# Solute strengthening: inferring line tension and misfit volume from yield data

## 1. Problem

Model system: a face-centred cubic wiring metal with one dilute substitutional solute, atomic fraction $c$. One slip system is active. The resolved shear stress $\tau$ is the solute part alone; the stress of the pure host is subtracted.

The readings below (in MPa) are made for the exercise and rounded to one decimal. The strain rate is $\dot\varepsilon=$ 10⁻⁴ s⁻¹.

| $T$ (K) | $c=$ 0.01 | $c=$ 0.02 | $c=$ 0.04 |
|---|---|---|---|
| 20 | 18.1 | 29.5 | 48.9 |
| 40 | 14.6 | 25.7 | 42.7 |
| 70 | 11.0 | 20.2 | 36.1 |
| 100 | 7.5 | 15.4 | 29.5 |

Each reading has an independent error of standard deviation $\sigma=$ 0.3 MPa, rounding included. $T$, $c$ and $\dot\varepsilon$ carry no error.

Assumed host parameters:

- Burgers vector $b=$ 0.25 nm, shear modulus $\mu=$ 50 GPa, Poisson ratio $\nu=$ 0.3
- core cut-off $h=$ 0.25 nm: solutes closer than $h$ to the slip plane are left out
- reference rate $\dot\varepsilon_0=$ 10⁴ s⁻¹

**Tasks.** (a) Decide between independent point obstacles and collective pinning. (b) Infer the line tension $\Gamma$ and the size $|\Delta V|$ of the solute misfit volume. (c) Carry the data errors through.

Conventions: $T$ is temperature, $\Gamma$ is line tension (energy per length), and
$$M=\mu\,\frac{1+\nu}{1-\nu},\qquad \ell=\ln\frac{\dot\varepsilon_0}{\dot\varepsilon}.$$

## 2. Independent obstacles: Friedel

Premises: point obstacles of strength $F\ll2\Gamma$; one obstacle per area $L^2$ of slip plane; small slopes; constant $\Gamma$.

Under stress $\tau$ the line bows to radius $R=\Gamma/(\tau b)$. Over a chord $l$ the arc encloses the area
$$\int_0^l\frac{s(l-s)}{2R}\,ds=\frac{l^3}{12R}.$$

Take three contacts in a row, each $L_F$ from the next. Releasing the middle one replaces two arcs of chord $L_F$ by one of chord $2L_F$. The swept area is
$$\frac{8L_F^3-2L_F^3}{12R}=\frac{L_F^3}{2R}.$$

Friedel's steady-state condition: the released line meets one new obstacle, so this area equals $L^2$. Hence $L_F^3=2\Gamma L^2/(\tau b)$.

At release the obstacle carries $F=\tau bL_F$. Eliminating $\tau$ gives $L_F=L\,(2\Gamma/F)^{1/2}$ and
$$\tau=\frac{2\Gamma}{bL}\left(\frac{F}{2\Gamma}\right)^{3/2}.$$

A {111} plane has area $\sqrt3\,b^2/2$ per atom. With the solutes of one plane as obstacles, $L=b\,[\sqrt3/(2c)]^{1/2}$. At fixed $F$ and $\Gamma$,
$$\tau\propto c^{1/2}.$$

## 3. Collective pinning: Labusch

### Random energy of a segment

Premises: a straight edge dislocation along $z$, gliding along $x$; isotropic linear elasticity; solutes placed independently, $c\ll1$; the sum over sites replaced by an integral over $|y|>h$.

The pressure field and the interaction energy are
$$p=\frac{Mb}{3\pi}\,\frac{y}{x^2+y^2},\qquad U=p\,\Delta V.$$

Let a segment of length $\zeta$ glide by $w$. The variance of its energy change is the solute density times the integral of $(\delta U)^2$. At fixed $y>0$,
$$\int_{-\infty}^{\infty}\left[\frac{y}{(x-w)^2+y^2}-\frac{y}{x^2+y^2}\right]^2dx=\frac{\pi w^2}{y\,(w^2+4y^2)}.$$

Integrating over both sides of the slip plane gives
$$2\int_h^\infty\frac{\pi w^2\,dy}{y\,(w^2+4y^2)}=\pi\Lambda,\qquad \Lambda=\ln\left(1+\frac{w^2}{4h^2}\right).$$

With atomic volume $b^3/\sqrt2$, the standard deviation of the energy change is $g\sqrt\zeta$, where
$$g^2=\frac{\sqrt2\,\Lambda}{9\pi b}\,c\,M^2\Delta V^2.$$

For several independent solute species the variances add: $c\,\Delta V^2\to\sum_nc_n\Delta V_n^2$.

### Shape of the pinned line

Premise: the line consists of units of length $2\zeta$. One half sits in a favourable place and gains one standard deviation, $g\sqrt\zeta$. The other half connects it to the next place, shifted by $w$, and costs $\Gamma w^2/(2\zeta)$ at small slope. The energy per length is
$$e=\frac{\Gamma w^2}{4\zeta^2}-\frac{g}{2\sqrt\zeta}.$$

From $\partial e/\partial\zeta=0$:
$$\zeta^{3/2}=\frac{2\Gamma w^2}{g},\qquad e_{\min}=-\frac38\left(\frac{g^4}{2\Gamma w^2}\right)^{1/3}.$$

Minimising over $w$ as well means maximising $g^2/w\propto\Lambda/w$. With $u=w/(2h)$,
$$\ln(1+u^2)=\frac{2u^2}{1+u^2}.$$

The non-zero root is $u=$ 1.980. So $w=2uh=$ 0.990 nm and $\Lambda=$ 1.594. Neither depends on $c$, $\Gamma$ or $\Delta V$.

### Barrier and zero-temperature stress

Premise: the barrier $E_b$ is the energy that returns one unit to the straight, unpinned state:
$$E_b=g\sqrt\zeta-\frac{\Gamma w^2}{2\zeta}=\frac34\,g\sqrt\zeta=\frac34\left(2\Gamma w^2g^2\right)^{1/3}.$$

Premise: the energy rises sinusoidally over the glide distance $w$,
$$E(x)=\frac{E_b}{2}\left(1-\cos\frac{\pi x}{w}\right)-\tau b\zeta x.$$

The barrier vanishes when $\tau b\zeta$ equals the steepest slope, $\pi E_b/(2w)$. Thus
$$\tau_0=\frac{\pi E_b}{2b\zeta w}=\frac{3\pi}{8bw}\left(\frac{g^4}{2\Gamma w^2}\right)^{1/3}.$$

Inserting $g$:
$$\tau_0=K_\tau\left(\frac{\Gamma}{b^2}\right)^{-1/3}M^{4/3}\left(\frac{c\,\Delta V^2}{b^6}\right)^{2/3},\qquad K_\tau=\frac{3\pi}{8}\left(\frac{\Lambda}{9\pi}\right)^{2/3}\left(\frac bw\right)^{5/3},$$
$$E_b=K_E\,b^3\left(\frac{\Gamma}{b^2}\right)^{1/3}M^{2/3}\left(\frac{c\,\Delta V^2}{b^6}\right)^{1/3},\qquad K_E=\frac{3\sqrt2}{4}\left(\frac{\Lambda}{9\pi}\right)^{1/3}\left(\frac wb\right)^{2/3}.$$

At fixed $\Gamma$ and $\Delta V$: $\tau_0\propto c^{2/3}$ and $E_b\propto c^{1/3}$.

### Temperature

With $s=\tau/\tau_0$, the difference between the maximum and the minimum of $E(x)$ is
$$Q=E_b\left[\sqrt{1-s^2}-s\arccos s\right].$$

The simpler form $E_b(1-s)^{3/2}$ agrees with it at $s=0$. For $s\to1$ the ratio of $Q$ to that form tends to $2\sqrt2/3$, so the exponent is right there. Adopt the simpler form as the model law.

Premise: $\dot\varepsilon=\dot\varepsilon_0\,e^{-Q/k_BT}$, so $Q=k_BT\ell$. Then, for $k_BT\ell<E_b$,
$$\tau=\tau_0\left[1-\left(\frac{k_BT\ell}{E_b}\right)^{2/3}\right].$$

## 4. Inversion

### Straight-line fit

Set $X=(T/T_r)^{2/3}$ with $T_r=$ 100 K. The law becomes
$$\tau=A-BX,\qquad A=\tau_0,\qquad E_b=k_BT_r\,\ell\left(\frac AB\right)^{3/2}.$$

Least squares over the four temperatures, with $S=\sum_i(X_i-\bar X)^2$:
$$B=-\frac1S\sum_i(X_i-\bar X)\,\tau_i,\qquad A=\bar\tau+B\bar X.$$

### From $(\tau_0,E_b)$ to $(\Gamma,|\Delta V|)$

Two combinations separate the unknowns:
$$\frac{E_b^2}{\tau_0}=\frac{3bw^3}{\pi}\,\Gamma,\qquad \tau_0E_b=\frac{9\pi}{32\,bw}\,g^2.$$

Therefore
$$\Gamma=\frac{\pi E_b^2}{3bw^3\tau_0},\qquad |\Delta V|=\left[\frac{16\sqrt2\,b^2w\,\tau_0E_b}{\Lambda\,c\,M^2}\right]^{1/2}.$$

The sign of $\Delta V$ drops out, since the model contains $\Delta V^2$ alone.

## 5. Error propagation

Premise: errors small enough for first order. The fit gives
$$\mathrm{var}\,A=\sigma^2\left(\frac14+\frac{\bar X^2}{S}\right),\qquad \mathrm{var}\,B=\frac{\sigma^2}{S},\qquad \mathrm{cov}(A,B)=\frac{\sigma^2\bar X}{S}.$$

The covariance is positive: a steeper line has a higher intercept. Write $\alpha=\mathrm{var}A/A^2$, $\beta=\mathrm{var}B/B^2$ and $\gamma=\mathrm{cov}(A,B)/(AB)$.

Substituting $E_b\propto(A/B)^{3/2}$ in the inversion formulas:
$$\ln\Gamma=2\ln A-3\ln B+\text{const},\qquad \ln|\Delta V|=\tfrac54\ln A-\tfrac34\ln B+\text{const}.$$

Hence
$$\mathrm{var}\ln E_b=\tfrac94(\alpha+\beta-2\gamma),$$
$$\mathrm{var}\ln\Gamma=4\alpha+9\beta-12\gamma,$$
$$\mathrm{var}\ln|\Delta V|=\tfrac{25}{16}\alpha+\tfrac{9}{16}\beta-\tfrac{15}{8}\gamma.$$

The $\gamma$ term matters. For the middle alloy, leaving it out would multiply the error of $|\Delta V|$ by 2.8.

## 6. Numbers

### Fits

The standard error of $A$ is 0.43 MPa and that of $B$ is 0.60 MPa, the same for each alloy.

| $c$ | $A=\tau_0$ (MPa) | $B$ (MPa) | $E_b$ (eV) | error of $E_b$ (%) |
|---|---|---|---|---|
| 0.01 | 23.4 | 15.9 | 0.283 | 3.2 |
| 0.02 | 37.1 | 21.6 | 0.359 | 2.6 |
| 0.04 | 58.8 | 29.2 | 0.454 | 2.1 |

The three lines together have $\chi^2=$ 4.6 for 12 readings less 6 fitted constants. The linear law in $X$ is compatible with the data.

### Task (a): which statistics?

The three values of $\ln c$ are equally spaced. The unweighted least-squares slope of $\ln\tau_0$ against $\ln c$ is then fixed by the outer alloys:
$$p=\frac{\ln(A_3/A_1)}{\ln(c_3/c_1)},\qquad \sigma_p=\frac{\sqrt{\alpha_1+\alpha_3}}{\ln(c_3/c_1)}.$$

Result: $p=$ 0.663 with standard error 0.014.

- Collective value 2/3: within one standard error.
- Friedel value 1/2: off by 11 standard errors.

The same verdict in terms of obstacle strength: Friedel's formula gives $F\propto(\tau_0L)^{2/3}$ at fixed $\Gamma$, so
$$\frac{F_3}{F_1}=\left(\frac{A_3}{A_1}\right)^{2/3}\left(\frac{c_1}{c_3}\right)^{1/3}.$$

This should be 1. It comes out as 1.16, with relative error 1.3 %. A single $F$ does not describe the three alloys, given the linear extrapolation to $T=0$.

Second check: the exponent of $E_b$ from the outer alloys is 0.340 with standard error 0.028. The collective value 1/3 lies within it.

### Task (b): the parameters

| $c$ | $\Gamma$ (eV/nm) | error (%) | $\lvert\Delta V\rvert$ (Å³) | error (%) |
|---|---|---|---|---|
| 0.01 | 2.37 | 8.0 | 3.29 | 1.1 |
| 0.02 | 2.39 | 6.3 | 3.30 | 0.90 |
| 0.04 | 2.43 | 4.9 | 3.30 | 0.76 |

The outer alloys agree within their combined errors in both columns. Combine the three by geometric means. The alloys are independent, so the relative error of a mean is one third of the root of the summed variances.

**Result for the model metal:**

- $\Gamma=$ 2.40 eV/nm, relative error 3.8 %; in units of $\mu b^2$ this is 0.123
- $|\Delta V|=$ 3.30 Å³, relative error 0.53 %; as a fraction of the atomic volume this is 0.298

### Back to the data

Put these two numbers into the formulas for $\tau_0$, $E_b$ and $\tau$, and recompute the 12 readings. The outcome is $\chi^2=$ 4.7 for 10 degrees of freedom. Two parameters account for the whole table.

The plot below shows the readings and the recomputed $\tau(T)$ for the three alloys, all with $\Gamma=$ 2.40 eV/nm, $|\Delta V|=$ 3.30 Å³ and $\dot\varepsilon=$ 10⁻⁴ s⁻¹. The curves pass close to all the readings; their values at $T=0$ are the extrapolated stresses $\tau_0$.

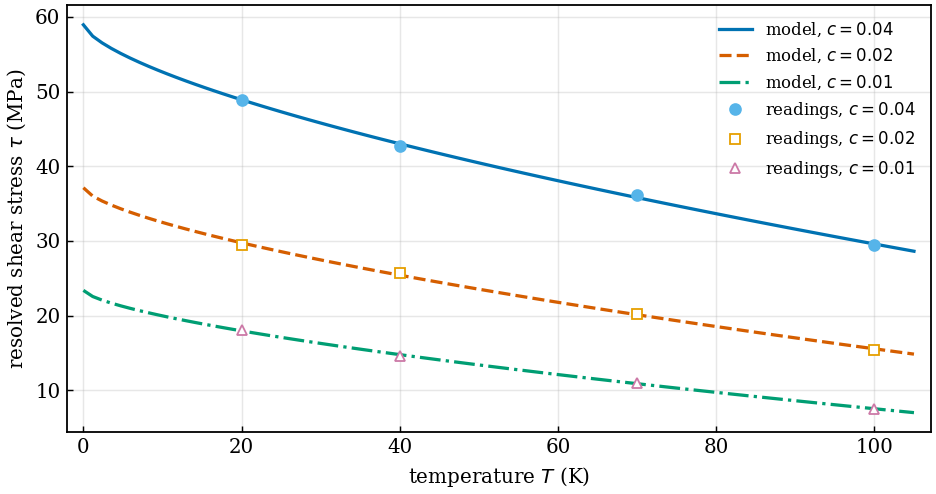

Premises checked with the inferred values:

- **Collective pinning.** In the most dilute alloy $\zeta=$ 12.4 nm. A box $\zeta\times w\times w$ holds 11 solutes on average, more than one.
- **Small slope.** In the most concentrated alloy $w/\zeta=$ 0.13.
- **Thermal law.** In the most dilute alloy at the highest temperature $k_BT\ell/E_b=$ 0.56, below 1.

## 7. Task (c), continued: errors of the assumed parameters

$A$ and $B$ do not depend on the assumed parameters. At fixed data the inversion formulas scale as
$$\Gamma\propto\ell^{2}\,h^{-3}\,b^{-1},\qquad |\Delta V|\propto\ell^{1/2}\,h^{1/2}\,b\,M^{-1}.$$

For small relative changes, the exponents are the amplification factors:

| parameter | in $\Gamma$ | in $\lvert\Delta V\rvert$ |
|---|---|---|
| $\ell$ | 2 | 1/2 |
| $h$ | −3 | 1/2 |
| $b$ (at fixed $h$) | −1 | 1 |
| $M$ | 0 | −1 |

Example: a tenfold larger $\dot\varepsilon_0$ adds $\ln10$ to $\ell$. It raises $\Gamma$ by 27 % and $|\Delta V|$ by 6.1 %. Both shifts exceed the statistical errors of the combined values in section 6. They are common to the three alloys, so averaging does not reduce them.

The exponent $p$ contains none of the assumed parameters. The choice of statistics in task (a) is therefore unaffected by them.